\section{Removal curve of a chlorinated surface with residual sputtering}

\subsection{Premises and conventions}

A flat crystal surface carries chlorine bound to its metal atoms M. The chlorine supply is then closed and ions arrive. The quantities are:

\begin{itemize}
\item $F$: ion fluence, in ions per unit area, counted from the start of the ion step;
\item $N(F)$: bound Cl atoms per unit area, with $N(0)=N_0$;
\item $R(F)$: M atoms removed per unit area, with $R(0)=0$;
\item $x$: Cl atoms in one product molecule MCl$_x$;
\item $Y$: M atoms removed per ion on the fully chlorinated surface;
\item $Y_0$: M atoms removed per ion on the bare surface.
\end{itemize}

The premises are:

\begin{enumerate}
\item The surface is a mosaic of fully chlorinated and bare areas. The chlorinated area fraction is $\theta=N/N_0$, and ions strike both kinds of area with the same fluence.
\item On chlorinated area every removed M atom leaves as MCl$_x$. Chlorine is lost in no other way, and none is supplied.
\item On bare area M atoms are sputtered without chlorine. The surface uncovered by any removal is bare.
\item Ion energy and angle are fixed, so $Y>0$ and $Y_0\ge 0$ are constants. All quantities are averages over many impacts.
\item For a nitride MN, one N atom leaves with each M atom. Nitrogen leaves as N$_2$ and carries no chlorine.
\end{enumerate}

Premise 5 keeps the surface composition fixed and leaves the chlorine balance untouched. Counting M atoms therefore counts formula units.

\subsection{Chlorine balance}

Let the fluence grow by $dF$. By premise 1, $\theta\,dF$ ions per unit area of the whole surface land on chlorinated area. They release $Y\theta\,dF$ molecules MCl$_x$, each holding $x$ Cl atoms. By premises 2 and 3 this is the whole chlorine loss:
\begin{equation}
\frac{dN}{dF}=-xY\theta=-\frac{xY}{N_0}\,N .
\label{eq:balance}
\end{equation}
Multiply by $\exp(xYF/N_0)$ and collect terms:
\begin{equation}
\frac{d}{dF}\left[N\,e^{xYF/N_0}\right]=0 .
\end{equation}
The bracket is constant and equals $N_0$ at $F=0$. Hence
\begin{equation}
\theta(F)=\frac{N(F)}{N_0}=e^{-u},\qquad u=\frac{xYF}{N_0}.
\label{eq:theta}
\end{equation}
The dimensionless fluence $u$ is the ratio of the chlorine that would leave at the initial rate to the chlorine present at the start.

\subsection{The two removal channels}

The chlorinated area contributes $Y\theta$ atoms per ion and the bare area $Y_0(1-\theta)$:
\begin{equation}
\frac{dR}{dF}=Y\theta+Y_0(1-\theta).
\label{eq:rate}
\end{equation}
Integrate the terms separately. The chloride channel gives
\begin{equation}
R_{\mathrm c}=Y\int_0^F e^{-xYF'/N_0}\,dF'
=\frac{N_0}{x}\left(1-e^{-u}\right).
\label{eq:rc}
\end{equation}
Chlorine conservation gives the same result: the lost chlorine is $N_0-N=N_0(1-e^{-u})$, and each M atom in this channel takes $x$ Cl atoms.

The sputter channel gives
\begin{equation}
R_{\mathrm s}=Y_0\int_0^F\left(1-e^{-xYF'/N_0}\right)dF'
=Y_0\left[F-\frac{N_0}{xY}\left(1-e^{-u}\right)\right].
\label{eq:rs}
\end{equation}
The subtracted term in the bracket is the fluence that fell on chlorinated area. The bracket is thus the fluence received by bare area.

The sum is the removal curve:
\begin{equation}
R(F)=\frac{N_0}{x}\left(1-e^{-u}\right)
+Y_0\left[F-\frac{N_0}{xY}\left(1-e^{-u}\right)\right],
\qquad u=\frac{xYF}{N_0}.
\label{eq:main}
\end{equation}

With $\rho=Y_0/Y$ and $F=uN_0/(xY)$ it becomes
\begin{equation}
R=\frac{N_0}{x}\left[(1-\rho)\left(1-e^{-u}\right)+\rho u\right].
\label{eq:compact}
\end{equation}
At given yields, $N_0$ and $x$ enter through the ratio $N_0/x$ alone. A removal curve therefore cannot determine $N_0$ and $x$ separately.

\subsection{Shape of the curve}

\paragraph{Special yields.} For $Y_0=0$, equation (\ref{eq:main}) reduces to $R=(N_0/x)(1-e^{-u})$, which saturates at $N_0/x$. For $Y_0=Y$, it reduces to $R=YF$, and the chlorine leaves no trace in the curve.

\paragraph{Start.} Insert $e^{-u}=1-u+u^2/2+O(u^3)$ in (\ref{eq:compact}):
\begin{equation}
R=YF-\frac{(Y-Y_0)\,xY}{2N_0}\,F^2+O(F^3).
\end{equation}
The initial slope is $Y$. The same expansion in (\ref{eq:rs}) gives
\begin{equation}
R_{\mathrm s}=\frac{xYY_0}{2N_0}\,F^2+O(F^3).
\end{equation}
Sputtering starts quadratically because bare area must first be created.

\paragraph{Long exposure.} For $u\to\infty$ the exponential vanishes, and the curve approaches the line
\begin{equation}
R_{\infty}(F)=b+Y_0F,\qquad
b=\frac{N_0}{x}\left(1-\frac{Y_0}{Y}\right).
\label{eq:asym}
\end{equation}
For $0<Y_0<Y$ the intercept $b$ is smaller than $N_0/x$. The line $Y_0F$ charges bare sputtering from the first ion on, although part of the fluence fell on chlorinated area. The amount removable as chloride follows from the intercept and the two limiting slopes:
\begin{equation}
\frac{N_0}{x}=\frac{bY}{Y-Y_0}.
\end{equation}

\subsection{Where sputtering overtakes chloride removal}

Let $0<Y_0<Y$. The chloride rate $Ye^{-u}$ falls with fluence, while the sputter rate $Y_0(1-e^{-u})$ rises from zero. They are equal once, at $u=u_*$:
\begin{equation}
Ye^{-u_*}=Y_0\left(1-e^{-u_*}\right)
\quad\Longrightarrow\quad
e^{-u_*}=\frac{Y_0}{Y+Y_0}.
\end{equation}
Taking the logarithm and using $F=uN_0/(xY)$ gives
\begin{equation}
u_*=\ln\left(1+\frac{Y}{Y_0}\right),\qquad
F_*=\frac{N_0}{xY}\ln\left(1+\frac{Y}{Y_0}\right).
\label{eq:cross}
\end{equation}
At $F_*$ the fraction $1-e^{-u_*}=Y/(Y+Y_0)$ of the chlorine has left. Each further increment of fluence removes more M atoms by sputtering than as chloride.

\subsection{Synergy}

Add the premise that chlorination alone removes no M atoms. The ion step alone, on a bare surface with the same fluence, removes $Y_0F$. Define the synergy as the fraction of $R$ that the separate steps do not supply:
\begin{equation}
S=\frac{R-Y_0F}{R}.
\end{equation}
From (\ref{eq:compact}), with $Y_0F=(N_0/x)\rho u$,
\begin{equation}
S=\frac{(1-\rho)(1-e^{-u})}{(1-\rho)(1-e^{-u})+\rho u}
=\frac{(1-\rho)g}{(1-\rho)g+\rho},\qquad
g(u)=\frac{1-e^{-u}}{u}.
\label{eq:synergy}
\end{equation}
For $0<\rho<1$, $S$ increases with $g$. The function $g$ itself decreases:
\begin{equation}
g'(u)=\frac{(1+u)e^{-u}-1}{u^2}<0\qquad(u>0),
\end{equation}
because $e^u>1+u$. Since $g\to1$ for $u\to0$, the synergy starts at $1-Y_0/Y$ and falls steadily with fluence. Complete chlorine removal and high synergy are thus competing aims.

The synergy differs from the chloride share $R_{\mathrm c}/R$. The difference is
\begin{equation}
\frac{R_{\mathrm c}}{R}-S=\frac{Y_0F-R_{\mathrm s}}{R}
=\frac{Y_0N_0}{xYR}\left(1-e^{-u}\right),
\end{equation}
which is the bare-surface sputtering that the chlorinated area did not undergo.

\subsection{Numerical illustration: GaN under argon ions}

Take M $=$ Ga in a model GaN surface under Ar ions of 70 eV, with nitrogen leaving as N$_2$. The ion flux is 1 nm$^{-2}$\,s$^{-1}$ and the exposure lasts 80 s. The assumed model parameters are:

\begin{center}
\begin{tabular}{ll}
Initial Cl density $N_0$ & 24 nm$^{-2}$ \\
Cl atoms per product molecule $x$ & 3 \\
Yield on the chlorinated surface $Y$ & 0.3 \\
Yield on the bare surface $Y_0$ & 0.02 \\
GaN formula units per volume $n$ & 44 nm$^{-3}$
\end{tabular}
\end{center}

The yields are assigned to the stated ion energy. All results below belong to this model.

\paragraph{Fluence.} Flux times duration gives $F=$ 80 nm$^{-2}$, so $u=$ 3. By (\ref{eq:theta}), 4.98 percent of the initial chlorine remains.

\paragraph{Removal.} Equations (\ref{eq:rc}) and (\ref{eq:rs}) give
\begin{itemize}
\item as chloride: $R_{\mathrm c}=$ 7.60 nm$^{-2}$;
\item by sputtering of bare area: $R_{\mathrm s}=$ 1.09 nm$^{-2}$;
\item in total: $R=$ 8.69 nm$^{-2}$.
\end{itemize}
Sputtering supplies 12.6 percent of the removed Ga. The mean recession is $R/n=$ 0.198 nm. Two N atoms form one N$_2$ molecule, so $R/2=$ 4.35 N$_2$ molecules leave per nm$^2$.

\paragraph{Asymptote.} The intercept (\ref{eq:asym}) is $b=$ 7.47 nm$^{-2}$, whereas the amount removable as chloride is $N_0/x=$ 8 nm$^{-2}$.

The total removal $R$ bends over and approaches the line $R_{\infty}$ from below. It is plotted against fluence with its two parts $R_{\mathrm c}$ and $R_{\mathrm s}$, at fixed $N_0=$ 24 nm$^{-2}$, $x=$ 3, $Y=$ 0.3 and $Y_0=$ 0.02. The chloride part levels off, while the sputtered part starts flat and keeps growing.

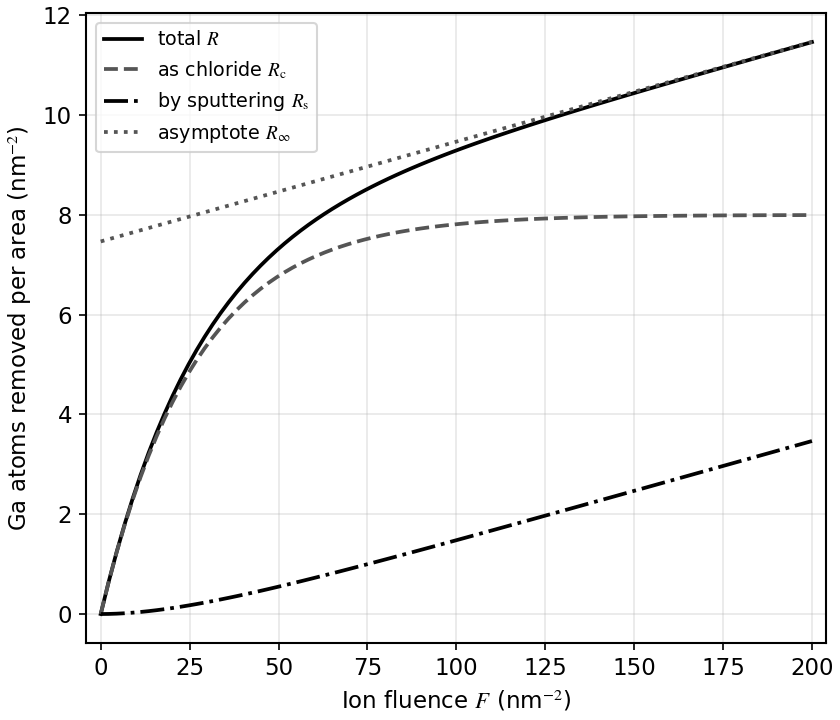

\paragraph{Crossover and synergy.} Equation (\ref{eq:cross}) gives $F_*=$ 73.9 nm$^{-2}$, reached after 73.9 s. The chosen exposure is longer, so at its end sputtering is the faster channel. The synergy (\ref{eq:synergy}) is 81.6 percent, below its starting value of 93.3 percent.